Surface conduction and the mobility maximum of a sphere with a thin double layer

A charged sphere in a salt solution moves in a weak uniform electric field E with the velocity U = μE. The following problems derive the electrophoretic mobility μ for a thin, highly charged double layer, show that it passes through a maximum as the surface potential grows, and apply the result to a model latex.

Model and conventions

The sphere has radius a. It is rigid and insulating and carries a uniform, fixed surface charge. The solvent is incompressible and Newtonian, its inertia is omitted, and its permittivity ε = ε_r ε₀ (SI units) and viscosity η are uniform up to the surface. The liquid does not slip at the surface, and no ions cross it.

The salt is a 1:1 electrolyte of point ions treated in mean field, each species having the number density n far from the sphere. The index 1 denotes the counterions and 2 the co-ions. Their diffusion coefficients D₁ = D and D₂ are constant, and their charges are q₁e and q₂e, with e the elementary charge. The thermal energy is kT. The equilibrium potential of the surface relative to the bulk is ζ. We define

y = e|ζ|/kT,   κ² = 2ne²/(εkT),   M = (ε/η)(kT/e)²,   m = 2M/(3D).

Here 1/κ is the Debye length, M has the dimension of a diffusion coefficient, and m is a pure number. The derivation is written for ζ > 0, so that q₁ = −1 and q₂ = +1. Reversing all charges together with the field leaves the motion unchanged, so a negative ζ gives the same |μ| with the opposite sign. All flows are steady and are described in the frame of the sphere.

Problem 1. The linear transport equations

The free-energy functional of the ions is the sum of the ideal-gas term and the mean-field electrostatic energy. Its derivative with respect to the density nᵢ is the electrochemical potential kT gᵢ, where

gᵢ = ln(nᵢ/n) + qᵢeψ/kT   (1)

and ψ is the electric potential. In a flow with velocity field v the ion fluxes are jᵢ = nᵢ(v − Dᵢ∇gᵢ). Express the Stokes equation in terms of the gᵢ, and linearise all equations in E.

Solution. With the pressure p and the charge density ρ = e Σ qᵢnᵢ, the Stokes equation is η∇²v − ∇p − ρ∇ψ = 0. Taking the gradient of (1), multiplying by nᵢ and summing gives

ρ∇ψ = kT Σ nᵢ∇gᵢ − kT Σ ∇nᵢ.

We collect the pure gradients in a modified pressure P = p − kT Σ (nᵢ − n) + nkT Σ gᵢ. The Stokes equation becomes

η∇²v − ∇P = kT Σ (nᵢ − n)∇gᵢ.

In equilibrium v = 0 and gᵢ = 0, so both are of first order in E. In terms that multiply them, the densities may therefore be replaced by their equilibrium values Nᵢ. Together with the conservation of ions and of liquid this gives

η∇²v − ∇P = kT Σ (Nᵢ − n)∇gᵢ,   ∇·v = 0,   (2)

∇·[Nᵢ(v − Dᵢ∇gᵢ)] = 0.   (3)

On the surface v and the normal derivatives of the gᵢ vanish. Let r be the distance from the centre and θ the polar angle measured from the field direction. Far away nᵢ → n and ψ → −Er cos θ, so that

g₁ → +Gr cos θ,   g₂ → −Gr cos θ,   with G = eE/kT.   (4)

The weak-field premise is Ga ≪ 1. The perturbation of ψ has dropped out of (2)–(4), and with it the permittivity of the sphere.

Problem 2. The equilibrium layer

For κa ≫ 1 treat the double layer as locally flat, with z the distance from the surface. Find the ion densities, the surface charge density σ, and the excess number Γᵢ of each species per unit area.

Solution. Put s = κz and let Y(s) be the equilibrium potential in units of kT/e. Setting gᵢ = 0 in (1) gives N₁ = n exp(Y) and N₂ = n exp(−Y). Poisson's equation then reads d²Y/ds² = sinh Y, with Y(0) = y and Y → 0 at large s. Its solution is

Y = 2 ln[(1 + t)/(1 − t)],   t = γ exp(−s),   γ = tanh(y/4).

Indeed, d/ds = −t d/dt gives dY/ds = −4t/(1 − t²) and d²Y/ds² = 4t(1 + t²)/(1 − t²)², and the last expression equals sinh Y. The excess densities are

N₁ − n = 4nt/(1 − t)²,   N₂ − n = −4nt/(1 + t)².   (5)

The second follows from the first by the replacement γ → −γ. Gauss's law, applied to the slope of Y at the wall, gives

|σ| = 2εκ(kT/e) sinh(y/2).   (6)

Integrals across the layer are done with dz = −dt/(κt), where t falls from γ at the wall to 0 outside. Using (1 + γ)/(1 − γ) = exp(y/2), we find

Γ₁ = (4n/κ) γ/(1 − γ) = (2n/κ)[exp(y/2) − 1],

Γ₂ = −(4n/κ) γ/(1 + γ) = −(2n/κ)[1 − exp(−y/2)].

The co-ion deficit is bounded by 2n/κ, whereas the counterion excess grows exponentially with y. When exp(y/2) is of order κa, the excess Γ₁ is of order na: the thin layer then holds as many counterions as a slab of bulk solution with a thickness of the order of the radius.

Problem 3. The flow inside the layer

Let x be a coordinate along the surface, and let a prime denote ∂/∂x. Adopt the thin-layer approximation: g₁ and g₂ are constant across the layer and vary along it on the scale a, and in the tangential component of (2) the gradient of P is omitted and the viscous term retains only the derivatives with respect to z. Find the tangential velocity u(z) and its value u_s at the outer edge of the layer.

Solution. In this approximation the tangential component of (2) reads

η d²u/dz² = kT[(N₁ − n)g₁′ + (N₂ − n)g₂′].

We insert (5) and use nkT/κ² = ηM/2, which follows from the definitions of κ and M:

d²u/ds² = 2M[ g₁′ t/(1 − t)² − g₂′ t/(1 + t)² ].

The conditions are u = 0 at the wall and du/ds → 0 outside. The second derivative of −ln(1 − t) with respect to s is t/(1 − t)², and that of −ln(1 + t) is −t/(1 + t)². Hence

u = 2M{ g₁′ ln[(1 − γ)/(1 − t)] + g₂′ ln[(1 + γ)/(1 + t)] }.   (7)

At the outer edge t → 0, and the velocity tends to

u_s = 2M[ g₁′ ln(1 − γ) + g₂′ ln(1 + γ) ].   (8)

For the outer flow u_s acts as a slip velocity at r = a.

Outside the layer the solution is neutral, with both densities equal to n + δn. With Φ = eψ/kT, equation (1) gives there

g₁ = δn/n − Φ,   g₂ = δn/n + Φ,   (9)

and (8) becomes

u_s = M[ yΦ′ − 4 ln cosh(y/4) δn′/n ].

The first term is the electro-osmotic slip, −εζEₓ/η in a local tangential field Eₓ. The second is a diffusio-osmotic slip directed towards lower salt concentration. Both the local field and the local salt gradient are therefore needed to find the mobility.

Problem 4. The surface flux and the Dukhin number

The excess flux of species i along the surface, per unit length across the flow, is

Jᵢ = ∫₀^∞ (Nᵢ − n)(u − Dᵢgᵢ′) dz.

Evaluate it. Then find the terms that survive when κa and y both become large, with exp(y/2)/(κa), m and D₂/D held fixed.

Solution. Define Q = 1/(1 − γ) = [1 + exp(y/2)]/2, so that Γ₁ = (4n/κ)(Q − 1). The part of J₁ due to motion relative to the liquid is −DΓ₁g₁′. By (5) and (7), the part carried by the liquid is

(8nM/κ)(I₁g₁′ + I₂g₂′),

where

I₁ = ∫₀^γ (1 − t)⁻² ln[(1 − γ)/(1 − t)] dt,

I₂ = ∫₀^γ (1 − t)⁻² ln[(1 + γ)/(1 + t)] dt.

In I₁ substitute ξ = 1/(1 − t). The integral becomes that of ln(ξ/Q) from ξ = 1 to Q, so I₁ = −(Q − 1 − ln Q). In I₂ integrate by parts, taking t/(1 − t) as the antiderivative of (1 − t)⁻². The boundary terms vanish and leave the integral of t/(1 − t²), so I₂ = −(1/2) ln(1 − γ²). Altogether

J₁ = −(4n/κ){ [D(Q − 1) + 2M(Q − 1 − ln Q)] g₁′ + M ln(1 − γ²) g₂′ }.   (10)

The co-ion flux J₂ follows by exchanging g₁ and g₂ and replacing D by D₂ and γ by −γ. This turns Q into 1/(1 + γ), which lies between 1/2 and 1.

The surface fluxes compete with the bulk flux through a region of size a, which is of order nDa gᵢ′. On this scale the terms of (10) proportional to Q are of order exp(y/2)/(κa) and remain finite. The other terms of J₁, and all terms of J₂, grow at most linearly with y and are at most of order y/(κa). In the stated limit y grows like 2 ln(κa), so these terms vanish like ln(κa)/(κa).

With Q → exp(y/2)/2 there remains J₁ = −(2n/κ)(D + 2M) exp(y/2) g₁′. Since 2M/D = 3m, the result is

J₁ = −2nDa Du g₁′,   J₂ = 0,   (11)

where the Dukhin number is

Du = (1 + 3m) exp(y/2)/(κa).   (12)

The 1 in the factor 1 + 3m represents migration and diffusion through the liquid. The term 3m represents convection, which carries the fraction 3m/(1 + 3m) of the surface flux.

At uniform salt concentration g₁′ = eEₓ/kT, and the surface current −eJ₁ equals K_s Eₓ with the surface conductance K_s = 2ne²Da Du/kT. For D₂ = D the bulk conductivity is K = 2ne²D/kT, so that Du = K_s/(Ka).

Problem 5. The fields outside the layer

Derive the boundary conditions that the layer imposes on g₁ and g₂ in the neutral solution. Solve for both, and find the change of salt concentration at the edge of the layer.

Solution. Outside the layer Nᵢ = n. Since ∇·v = 0, equation (3) reduces to ∇²gᵢ = 0.

For the boundary conditions split the flux into three parts:

jᵢ = nv − nDᵢ∇gᵢ + (Nᵢ − n)(v − Dᵢ∇gᵢ).

Consider a flat box that stands on the wall and reaches just beyond the layer. Nothing passes through the wall. The first part has no divergence and gives no net outflow. The second gives the outflow −nDᵢ ∂gᵢ/∂r per unit area through the top of the box, while its outflow through the sides is smaller by a factor of order 1/(κa). The third part vanishes at the top and gives the surface divergence ∇ₛ·Jᵢ through the sides. The balance is

−nDᵢ ∂gᵢ/∂r + ∇ₛ·Jᵢ = 0.

With (11), the conditions at r = a are

∂g₁/∂r + 2a Du ∇ₛ²g₁ = 0,   ∂g₂/∂r = 0,   (13)

where ∇ₛ² is the Laplacian on the spherical surface. The harmonic functions that satisfy (4) and have the angular dependence of the applied field are

g₁ = G(r + b₁a³/r²) cos θ,   g₂ = −G(r + b₂a³/r²) cos θ.

Because ∇ₛ² cos θ = −(2/a²) cos θ, the conditions (13) become

1 − 2b₁ − 4Du(1 + b₁) = 0,   1 − 2b₂ = 0.

Thus b₁ = (1 − 4Du)/(2 + 4Du) and b₂ = 1/2. At the edge of the layer

g₁ = (3/2) Ga cos θ/(1 + 2Du),   g₂ = −(3/2) Ga cos θ.   (14)

Surface conduction divides the variation of the counterion electrochemical potential along the surface by 1 + 2Du and leaves that of the co-ions unchanged.

By (9), the relative change of concentration is the mean of g₁ and g₂:

δn/n = −(3/2) Ga cos θ · Du/(1 + 2Du).   (15)

For ζ > 0 the counterions are anions. They enter the layer on the side θ = 0, travel along it against the field, and leave it on the side θ = π. Accordingly (15) shows a depletion of salt on the first side and an accumulation on the second.

Problem 6. The mobility

Find the velocity of the sphere from the slip, and reduce it to the limit defined in Problem 4.

Solution. On the sphere the tangential derivative is (1/a) ∂/∂θ. Equation (14) gives g₁′ = −(3/2)G sin θ/(1 + 2Du) and g₂′ = (3/2)G sin θ. The slip (8), counted in the direction of increasing θ, is then

u_s = 3MG sin θ [ ln(1 + γ) − ln(1 − γ)/(1 + 2Du) ].   (16)

Outside the layer the right side of the Stokes equation (2) vanishes. Far away the liquid moves with the velocity −U along the field direction. The sphere and its layer together are neutral, so the field exerts no net force on them, and the outer flow can contain no term decaying as 1/r, since such a term transmits a force. These requirements are met by

v_r = −U(1 − a³/r³) cos θ,   v_θ = U[1 + a³/(2r³)] sin θ.

This flow is the gradient of the harmonic function −U[r + a³/(2r²)] cos θ, so it solves the Stokes equation with constant P. At r = a it has v_r = 0 and v_θ = (3/2)U sin θ. Equating v_θ to (16) gives

U = 2MG[ ln(1 + γ) − ln(1 − γ)/(1 + 2Du) ].

We have MG = μ_T E with the mobility scale μ_T = εkT/(ηe). Define the reduced mobility f = |μ|/μ_T. The two logarithms are

2 ln(1 + γ) = 2 ln 2 − 2 ln[1 + exp(−y/2)],

−2 ln(1 − γ) = y − 2 ln 2 + 2 ln[1 + exp(−y/2)].

The last term in each line is of order exp(−y/2), which at fixed Du is of order 1/(κa) and vanishes in the limit. Therefore

f = 2 ln 2 + (y − 2 ln 2)/(1 + 2Du).   (17)

Over a common denominator, with 4 ln 2 = ln 16, this is

|μ| = (εkT/ηe) (y + Du ln 16)/(1 + 2Du),   (18)

with Du given by (12). The mobility has the sign of ζ. The diffusion coefficient of the co-ions does not appear in it.

The premises of (18) are the model stated at the outset, the weak field Ga ≪ 1, the thin-layer approximation for κa ≫ 1, and exp(y/2) ≫ 1 with y ≪ κa.

Problem 7. The limits and the maximum

Discuss (17) for small Du and for large y. Show that at fixed κa and m it has a single maximum, and find the position and the height of this maximum.

Solution. For Du → 0 we obtain f = y, which is Smoluchowski's formula μ = εζ/η.

In (17) the constant 2 ln 2 is the contribution driven by the co-ion gradient g₂′, and the second term is that driven by the counterion gradient g₁′. The numerator of the second term grows linearly with y and its denominator grows exponentially. Hence (17) has the limit

f → 2 ln 2,   |μ| → 2 ln 2 · εkT/(ηe)   as y → ∞.

The highly conducting layer levels g₁ along the surface, and the co-ion contribution remains. The limiting value is independent of a, n and D.

To locate the maximum use dDu/dy = Du/2, which gives

df/dy = [1 − Du (y − 2 − 2 ln 2)]/(1 + 2Du)².

The numerator is positive for y ≤ 2 + 2 ln 2 and falls monotonically to −∞ beyond that value. It thus has a single zero y*, which is a maximum of f. Write y* = 2 + 2 ln 2 + 2w. The condition for the zero is then Du* = 1/(2w), while (12) gives Du* = 2(1 + 3m) exp(1 + w)/(κa). Equating the two yields

w exp(w) = κa/[4(1 + 3m) exp(1)].   (19)

So w is the principal branch of the Lambert function, evaluated at the right side of (19). At the maximum the second term of (17) is (2 + 2w)/(1 + 1/w) = 2w, and therefore

y* = 2 + 2 ln 2 + 2w,   Du* = 1/(2w),   f* = 2 ln 2 + 2w = y* − 2.   (20)

The peak lies 2 units of μ_T below the Smoluchowski value at the same potential. Since w increases with the right side of (19), a larger κa raises the peak and moves it to higher potential, while a larger m lowers it.

Between y = 2 ln 2 and y* the function f rises from 2 ln 2 to f*, and beyond y* it falls back towards 2 ln 2. Each value of f between 2 ln 2 and f* therefore belongs to two values of y, and no value above f* occurs.

Problem 8. A latex sphere in potassium chloride solution

A polystyrene latex sphere of radius a = 250 nm is suspended in 1 mM aqueous KCl at T = 298 K. Describe it by the model above, with an assumed negative surface charge, so that K⁺ is the counterion. Use the assumed parameters ε_r = 78, η = 0.0009 Pa s and D = 2.0 × 10⁻⁹ m²/s. The results are those of this model, with (18) evaluated at the finite κa of the example.

(a) Tabulate the mobility and find its maximum and its limit at large |ζ|.

(b) Find the speed and the amplitude of the salt perturbation at the maximum, in a field of 1000 V/m.

(c) Interpret a hypothetical reading |μ| = 5.4 × 10⁻⁸ m²/(V s). Show that spheres of twice the radius with the same ζ would resolve its ambiguity.

Solution. (a) The thermal voltage is kT/e = 25.7 mV, and the ion density is n = 6.02 × 10²³ m⁻³. The Debye length is 1/κ = 9.59 nm, so that κa = 26.1. Further,

M = 5.06 × 10⁻¹⁰ m²/s,   m = 0.169,   μ_T = 1.97 × 10⁻⁸ m²/(V s).

Convection carries the fraction 0.34 of the surface flux. Equation (12) becomes Du = 0.0578 exp(y/2), and (18) gives the following values.

y     |ζ| in mV     Du     f     |μ| in m²/(V s)
3     77.0     0.259     2.45     4.83 × 10⁻⁸
4     103     0.427     2.80     5.51 × 10⁻⁸
5     128     0.704     2.89     5.69 × 10⁻⁸
6     154     1.16     2.78     5.47 × 10⁻⁸
8     205     3.15     2.29     4.52 × 10⁻⁸
10     257     8.57     1.86     3.67 × 10⁻⁸

Smoluchowski's formula would give f = y in each row. The tabulated f lies below this value throughout, and it decreases from the row y = 5 onwards.

The right side of (19) is 1.59, which gives w = 0.751. By (20), the maximum lies at y* = 4.89, that is at ζ = −126 mV, where Du* = 0.666. Its height is f* = 2.89, or

|μ|max = 5.69 × 10⁻⁸ m²/(V s).

This is the fraction 0.59 of the Smoluchowski value at the same potential. The limit of (18) at large |ζ| is 2.73 × 10⁻⁸ m²/(V s).

(b) The field gives Ga = 0.0097, which satisfies the weak-field premise. At the maximum the sphere moves against the field with the speed 0.057 mm/s. By (15), the amplitude of δn/n at the edge of the layer is 0.0042.

(c) The reading corresponds to f = 2.74, which Smoluchowski's formula would convert to ζ = −70.4 mV. This f lies between 2 ln 2 and f*, so (18) has two solutions, one on each side of the maximum. Solving numerically and using (6) for the charge gives

rising branch: y = 3.77, ζ = −96.8 mV, Du = 0.381, σ = −0.0119 C/m²;

falling branch: y = 6.18, ζ = −159 mV, Du = 1.27, σ = −0.0406 C/m².

Both potentials exceed the Smoluchowski estimate in magnitude, and the two surface charges differ by the factor 3.4.

Doubling the radius at the same ζ halves Du. Equation (18) then predicts |μ| = 6.14 × 10⁻⁸ m²/(V s) if the original sphere is on the rising branch, and |μ| = 6.89 × 10⁻⁸ m²/(V s) if it is on the falling branch. The second value is the larger, so the mobility of the larger spheres decides between the two potentials.

The reduced mobility passes through a maximum and falls back towards 2 ln 2, as the figure shows by plotting f from (18) against y for the radii a (κa = 26.1) and 2a (2κa = 52.2), both with m = 0.169. The horizontal line of the reading, f = 2.74, cuts the curve for the original sphere twice, at y = 3.77 and y = 6.18. The curve for the larger spheres has a higher peak at a higher potential, and at these two values of y it gives the distinct mobilities f = 3.11 and f = 3.50.

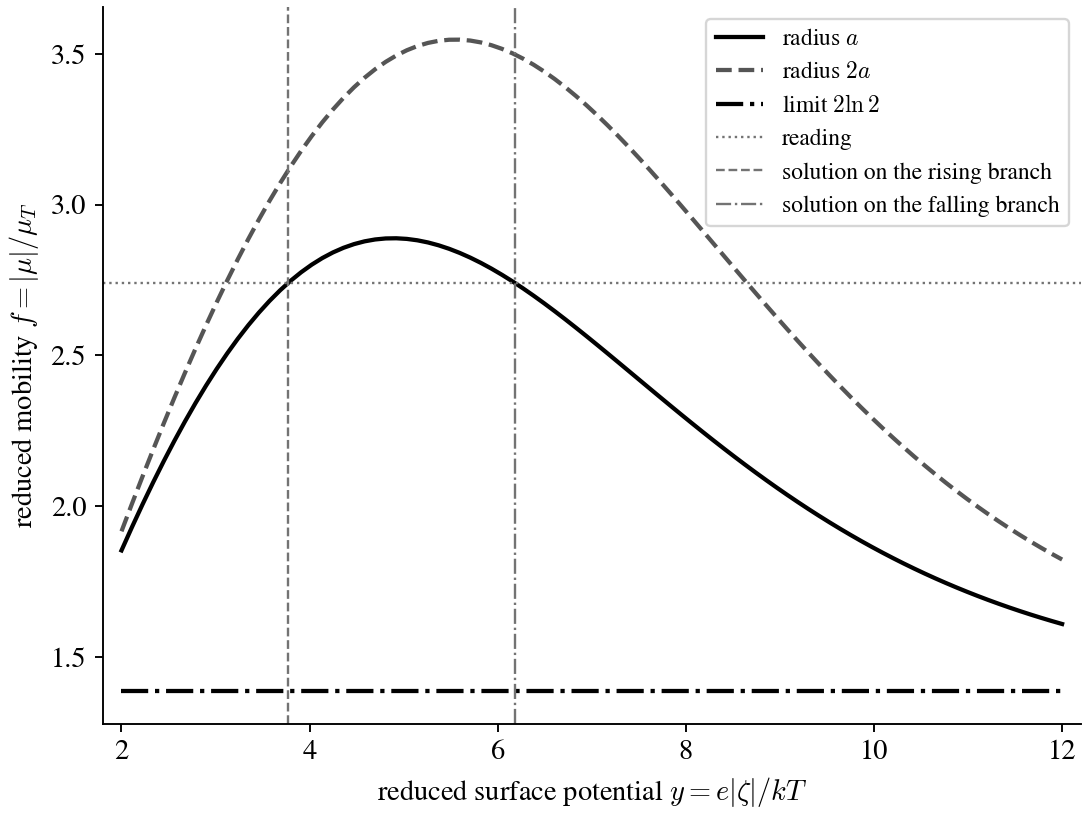

